# Temkin isotherm from a uniform distribution of site energies

An oxide surface offers many adsorption sites to a vapour, and the sites bind a molecule with different energies. The aim is the mean coverage $\theta$ as a function of the pressure $p$ at a fixed temperature $T$. At each prompt marked **Predict**, write down your answer before reading on.

## 1. Premises and conventions

1. The surface is in equilibrium with an ideal gas of one molecular species at pressure $p$ and temperature $T$.
2. Each site is empty or holds one molecule, which stays whole.
3. The occupation of one site does not change the energy of another.
4. The binding energy $E$ of a site is the energy of a gas molecule at rest in its ground state, minus the energy of the adsorbed molecule in its ground state. A larger $E$ therefore means stronger binding.
5. The site energies are spread uniformly from $E_{\min}$ to $E_{\max}$, with width $D=E_{\max}-E_{\min}>0$. There are so many sites that a sum over them may be written as an integral.
6. The adsorbed molecule has the partition function $q_a$, counted from its own ground state and equal for all sites. The internal partition function of a gas molecule is $q_g$, counted from the gas ground state.
7. The translation of the gas molecules is classical, which requires $p\Lambda^3/kT\ll 1$ with the thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$.

Here $k$ is Boltzmann's constant and $m$ is the molecular mass. The zero of energy is a gas molecule at rest in its ground state. The coverage $\theta$ is the fraction of all sites that are occupied.

## 2. What the gas fixes

The gas acts on a site through its chemical potential $\mu$. For $N$ molecules in a volume $V$ the partition function is

$$Z_N=\frac{1}{N!}\left(\frac{Vq_g}{\Lambda^3}\right)^N .$$

With Stirling's formula, $\ln N!\approx N\ln N-N$ for large $N$, the free energy $F=-kT\ln Z_N$ becomes

$$F=-NkT\left[\ln\frac{Vq_g}{N\Lambda^3}+1\right].$$

Its derivative with respect to $N$ at fixed $V$ and $T$ is

$$\mu=kT\ln\frac{N\Lambda^3}{Vq_g}.$$

The ideal-gas law gives $N/V=p/kT$, so that

$$e^{\mu/kT}=\frac{p\,\Lambda^3}{kT\,q_g}. \tag{1}$$

**Predict.** A site has two conditions, empty and occupied. What are their statistical weights when the site can exchange molecules with the gas?

## 3. One site

The empty site has weight 1. The occupied site has energy $-E$ and has taken one molecule from the gas, so its weight is $q_a e^{(E+\mu)/kT}$. The grand partition function of the site is the sum

$$\Xi=1+q_a e^{(E+\mu)/kT}.$$

The mean occupation is the weight of the occupied condition divided by the sum, which is also $kT\,\partial\ln\Xi/\partial\mu$:

$$\vartheta(E)=\frac{q_a e^{(E+\mu)/kT}}{1+q_a e^{(E+\mu)/kT}} .$$

Inserting (1) turns this into the Langmuir form

$$\vartheta(E)=\frac{K(E)\,p}{1+K(E)\,p},\qquad K(E)=K_0e^{E/kT},\qquad K_0=\frac{q_a}{q_g}\,\frac{\Lambda^3}{kT}. \tag{2}$$

The constant $K$ has the unit of an inverse pressure. By premise 6 the prefactor $K_0$ is the same for all sites, so the sites differ through the exponential factor. The two ends of the distribution have the constants

$$K_{\max}=K_0e^{E_{\max}/kT},\qquad K_{\min}=K_0e^{E_{\min}/kT},\qquad \frac{K_{\max}}{K_{\min}}=e^{D/kT}. \tag{3}$$

**Predict.** The energies are uniformly distributed. Is $K$ uniformly distributed too?

It is not. Since $\ln K=\ln K_0+E/kT$ is linear in $E$, the uniformly distributed quantity is $\ln K$. Equal intervals of energy correspond to equal ratios of $K$, which is the origin of the logarithm in the final result.

## 4. The average over all sites

By premise 3 each site fills according to its own energy. The fraction of sites with energies between $E$ and $E+dE$ is $dE/D$, so

$$\theta(p)=\frac1D\int_{E_{\min}}^{E_{\max}}\frac{K_0p\,e^{E/kT}}{1+K_0p\,e^{E/kT}}\,dE. \tag{4}$$

**Predict.** Compare the numerator with the derivative of the denominator. Which substitution does this suggest?

Set $u=1+K_0p\,e^{E/kT}$. Then

$$du=\frac{K_0p\,e^{E/kT}}{kT}\,dE ,$$

and the numerator together with $dE$ equals $kT\,du$. The limits become $1+K_{\min}p$ and $1+K_{\max}p$. Hence

$$\theta(p)=\frac{kT}{D}\int_{1+K_{\min}p}^{1+K_{\max}p}\frac{du}{u},$$

$$\boxed{\;\theta(p)=\frac{kT}{D}\,\ln\frac{1+K_{\max}p}{1+K_{\min}p}\;} \tag{5}$$

This is the full isotherm of the stated premises. No condition on the size of $K_{\max}p$ or $K_{\min}p$ has been used.

## 5. Three checks on the full isotherm

**Predict.** What must (5) give at very low pressure, at very high pressure, and for a vanishing width $D$?

**Low pressure.** For $K_{\max}p\ll1$ both logarithms can be expanded with $\ln(1+x)\approx x$:

$$\theta\approx\frac{kT}{D}(K_{\max}-K_{\min})\,p .$$

The average of $K(E)$ over the distribution is

$$\frac1D\int_{E_{\min}}^{E_{\max}}K_0e^{E/kT}dE=\frac{kT}{D}(K_{\max}-K_{\min}),$$

so the initial slope is the mean Langmuir constant.

**High pressure.** For $K_{\min}p\gg1$ the argument of the logarithm tends to $K_{\max}/K_{\min}=e^{D/kT}$. The coverage then tends to $(kT/D)(D/kT)=1$, and all sites are filled.

**Vanishing width.** Hold the midpoint energy fixed and call its constant $K_m=\sqrt{K_{\max}K_{\min}}$. With $\delta=D/kT$, equation (5) reads

$$\theta=\frac{\ln(1+K_mp\,e^{\delta/2})-\ln(1+K_mp\,e^{-\delta/2})}{\delta}.$$

Numerator and denominator both vanish at $\delta=0$, so the limit is the derivative of the numerator there. Each logarithm contributes $\tfrac12K_mp/(1+K_mp)$. The sum is $K_mp/(1+K_mp)$, the Langmuir isotherm of a surface with one energy.

## 6. The Temkin form

**Predict.** Suppose that the strongest sites are nearly full and the weakest nearly empty. What do $K_{\max}p$ and $K_{\min}p$ then look like, and what remains of (5)?

By (2), a nearly full strongest site means $K_{\max}p\gg1$, and a nearly empty weakest site means $K_{\min}p\ll1$. In the numerator of (5) the 1 may be dropped, and the denominator may be replaced by 1:

$$\boxed{\;\theta\approx\frac{kT}{D}\ln(K_{\max}p)\;}\qquad K_{\max}p\gg1,\quad K_{\min}p\ll1. \tag{6}$$

This is the Temkin isotherm: the coverage rises linearly with the logarithm of the pressure. By (3), the two conditions can hold together if $e^{D/kT}\gg1$.

The error can be written down without further approximation. Factor $K_{\max}p$ out of the numerator of (5) and subtract (6):

$$R(p)=\theta(p)-\frac{kT}{D}\ln(K_{\max}p)=\frac{kT}{D}\left[\ln\!\left(1+\frac{1}{K_{\max}p}\right)-\ln(1+K_{\min}p)\right]. \tag{7}$$

Both logarithms are positive, so the magnitude of their difference does not exceed the larger of the two. Since $\ln(1+x)\le x$ for $x\ge0$,

$$|R(p)|\le\frac{kT}{D}\max\!\left(\frac{1}{K_{\max}p},\,K_{\min}p\right). \tag{8}$$

The two terms of (7) cancel where $1/(K_{\max}p)=K_{\min}p$, which is the pressure

$$p^*=\frac{1}{\sqrt{K_{\max}K_{\min}}}=\frac{e^{D/2kT}}{K_{\max}}. \tag{9}$$

There (6) and (5) agree, and (6) gives $\theta=(kT/D)(D/2kT)=\tfrac12$. Below $p^*$ the Temkin form lies under the full isotherm, and above $p^*$ it lies over it.

## 7. The same result as a filling front

Define the energy at which a site is half full. From $K_0e^{E^*/kT}p=1$ it follows that

$$E^*(p)=-kT\ln(K_0p),\qquad \vartheta(E)=\frac{1}{1+e^{(E^*-E)/kT}}. \tag{10}$$

Sites with $E$ well above $E^*$ are full, and sites with $E$ well below it are empty.

**Predict.** Replace $\vartheta(E)$ by a sharp step at $E^*$, with $E_{\min}<E^*<E_{\max}$. What fraction of the sites is filled?

The filled interval runs from $E^*$ to $E_{\max}$, so the fraction is

$$\frac{E_{\max}-E^*}{D}=\frac{E_{\max}+kT\ln(K_0p)}{D}=\frac{kT}{D}\ln(K_{\max}p).$$

The step picture reproduces (6). As the pressure rises, the front $E^*$ moves down through the distribution at a constant rate per unit of $\ln p$, and a uniform distribution gives it equally many new sites in each step.

The thermal smearing of the front explains the remainder (7). Above $E^*$ the step counts too much filling. With $x=(E-E^*)/kT$, the excess integrated over energy is

$$kT\int_0^{(E_{\max}-E^*)/kT}\frac{dx}{1+e^x}=kT\left[\ln2-\ln\!\left(1+\frac1{K_{\max}p}\right)\right],$$

because $-\ln(1+e^{-x})$ is an antiderivative of $1/(1+e^x)$. Below $E^*$ the step misses some filling, and the same integral with the upper limit $(E^*-E_{\min})/kT$ gives the missing amount $kT[\ln2-\ln(1+K_{\min}p)]$. The missing amount minus the excess is $D\,R(p)$. The two terms $kT\ln2$ cancel, and what survives comes from the cut-off tails at the ends of the distribution.

## 8. The slope

**Predict.** Differentiate (5) with respect to $\ln p$. Can you recognise the occupations of particular sites in the answer?

Since $d/d\ln p=p\,d/dp$,

$$\frac{d\theta}{d\ln p}=\frac{kT}{D}\left[\frac{K_{\max}p}{1+K_{\max}p}-\frac{K_{\min}p}{1+K_{\min}p}\right]=\frac{kT}{D}\big[\vartheta(E_{\max})-\vartheta(E_{\min})\big]. \tag{11}$$

The bracket is smaller than 1, so the slope stays below the Temkin value $kT/D$. Bringing the bracket to a common denominator gives

$$\frac{K_{\max}-K_{\min}}{K_{\max}+K_{\min}+1/p+K_{\max}K_{\min}p}.$$

The sum $1/p+K_{\max}K_{\min}p$ has its minimum where its two terms are equal, at $p=p^*$. The slope is largest there. With $K_{\max}p^*=e^{D/2kT}$ and $K_{\min}p^*=e^{-D/2kT}$ the bracket becomes $\tanh(D/4kT)$, so

$$\left.\frac{d\theta}{d\ln p}\right|_{\max}=\frac{kT}{D}\tanh\frac{D}{4kT}. \tag{12}$$

For $D\gg4kT$ this approaches $kT/D$. For $D\to0$ it tends to $\tfrac14$, the slope of a Langmuir isotherm at half coverage.

## 9. Pressure and heat at a given coverage

To find the pressure that produces a chosen coverage $0<\theta<1$, exponentiate (5) and use $K_{\min}=K_{\max}e^{-\delta}$:

$$e^{\theta\delta}\left(1+K_{\max}p\,e^{-\delta}\right)=1+K_{\max}p .$$

Collecting the terms in $p$ gives

$$K_{\max}p=\frac{e^{\theta\delta}-1}{1-e^{-(1-\theta)\delta}},\qquad \delta=\frac{D}{kT}. \tag{13}$$

The isosteric heat per molecule is defined by

$$Q(\theta)=kT^2\left(\frac{\partial\ln p}{\partial T}\right)_\theta=-\left(\frac{\partial\ln p}{\partial\beta}\right)_\theta,\qquad\beta=\frac1{kT}.$$

For this step add the premise that $q_a/q_g$, $E_{\max}$ and $D$ do not depend on temperature.

**Predict.** How does $K_0$ depend on $\beta$, and how will $Q$ change as the surface fills?

Because $\Lambda^3\propto\beta^{3/2}$ and $1/kT=\beta$, the prefactor varies as $K_0\propto\beta^{5/2}$. Therefore $\ln K_{\max}=\beta E_{\max}+\tfrac52\ln\beta+\text{const}$. Taking the logarithm of (13) and differentiating term by term yields

$$Q(\theta)=E_{\max}+\frac52kT-\frac{\theta D}{1-e^{-\theta\delta}}+\frac{(1-\theta)D}{e^{(1-\theta)\delta}-1}. \tag{14}$$

When $\theta\delta\gg1$ and $(1-\theta)\delta\gg1$, the exponentials drop out:

$$Q(\theta)\approx E_{\max}-\theta D+\frac52kT. \tag{15}$$

The heat falls linearly with coverage. In the step picture $E_{\max}-\theta D$ is the front energy $E^*$, so the heat follows the binding energy of the sites that are being filled.

## 10. Numerical illustration: water on a model amorphous alumina surface

Consider a model of H$_2$O on amorphous Al$_2$O$_3$ at 450 K, with molecular adsorption as in premise 2. The molecular mass is 18.015 amu. The model has three assumed parameters: a width $D=$ 0.5 eV, a strongest binding energy $E_{\max}=$ 1.3 eV, and a ratio $q_a/q_g=$ 0.1. The results below belong to this model.

**Predict.** At a water pressure of 10 Pa, will the front $E^*$ lie inside the distribution, which runs from 0.80 eV to 1.3 eV?

The thermal energy is $kT=$ 38.8 meV, so $D/kT=$ 12.9. The thermal wavelength is $\Lambda=$ 19.4 pm, and at 10 Pa the quantity $p\Lambda^3/kT$ is 1.17 × 10⁻¹¹, in accord with premise 7. Equation (2) gives $K_0=$ 1.17 × 10⁻¹³ Pa$^{-1}$, and (10) puts the front at $E^*=$ 1.065 eV, inside the distribution.

At the ends of the distribution, $K_{\max}p=$ 425 and $K_{\min}p=$ 0.00107, so both conditions of (6) are met. Half coverage is reached at $p^*=$ 14.8 Pa.

The table compares the full isotherm (5), the Temkin form (6), and a Langmuir surface on which all sites have the midpoint energy and thus the same half-coverage pressure.

| Pressure (Pa) | Full isotherm | Temkin form | One energy |
|---|---|---|---|
| 1 | 0.2927 | 0.2909 | 0.0632 |
| 10 | 0.4695 | 0.4694 | 0.4028 |
| 100 | 0.6472 | 0.6480 | 0.8709 |

In the Temkin form each tenfold rise in pressure adds $(kT/D)\ln10=$ 0.179 to the coverage. Over the range of the table the surface with distributed energies gains less coverage than the surface with one energy.

The coverage $\theta$ is plotted against the pressure for the three isotherms of the table, with $T=$ 450 K, $D=$ 0.5 eV, $E_{\max}=$ 1.3 eV and $q_a/q_g=$ 0.1 held fixed. Well between the marked pressures $1/K_{\max}$ and $1/K_{\min}$ the full isotherm follows the straight Temkin line, while the one-energy curve rises much more steeply through half coverage. Near the marks the full isotherm bends away towards 0 and 1, whereas the Temkin line crosses these values and continues beyond them.

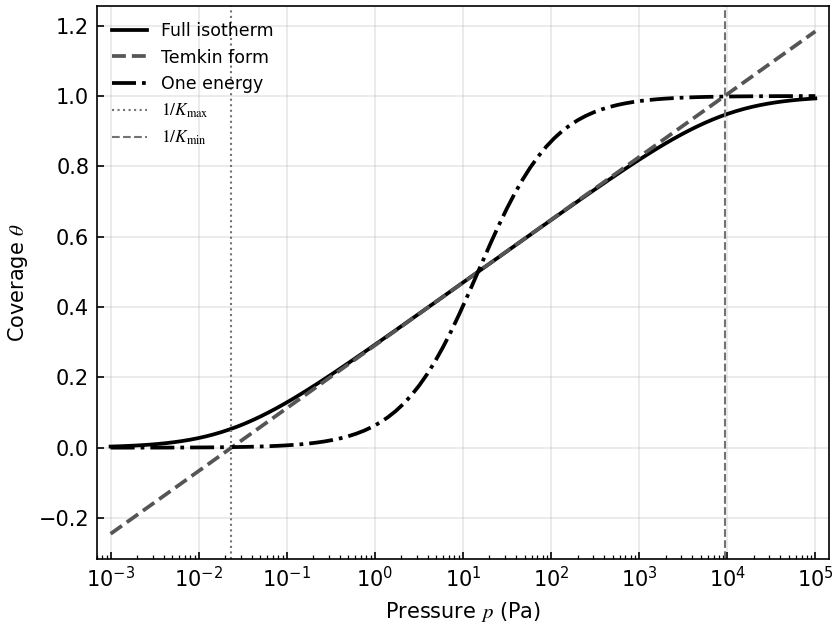

At 10 Pa the Temkin form differs from the full isotherm by $R=$ 9.9 × 10⁻⁵, within the bound 1.8 × 10⁻⁴ from (8). The isosteric heat at this coverage is 1.162 eV from (14), and the linear form (15) gives 1.162 eV.

The model surface thus has a coverage of 0.470 at 450 K and 10 Pa.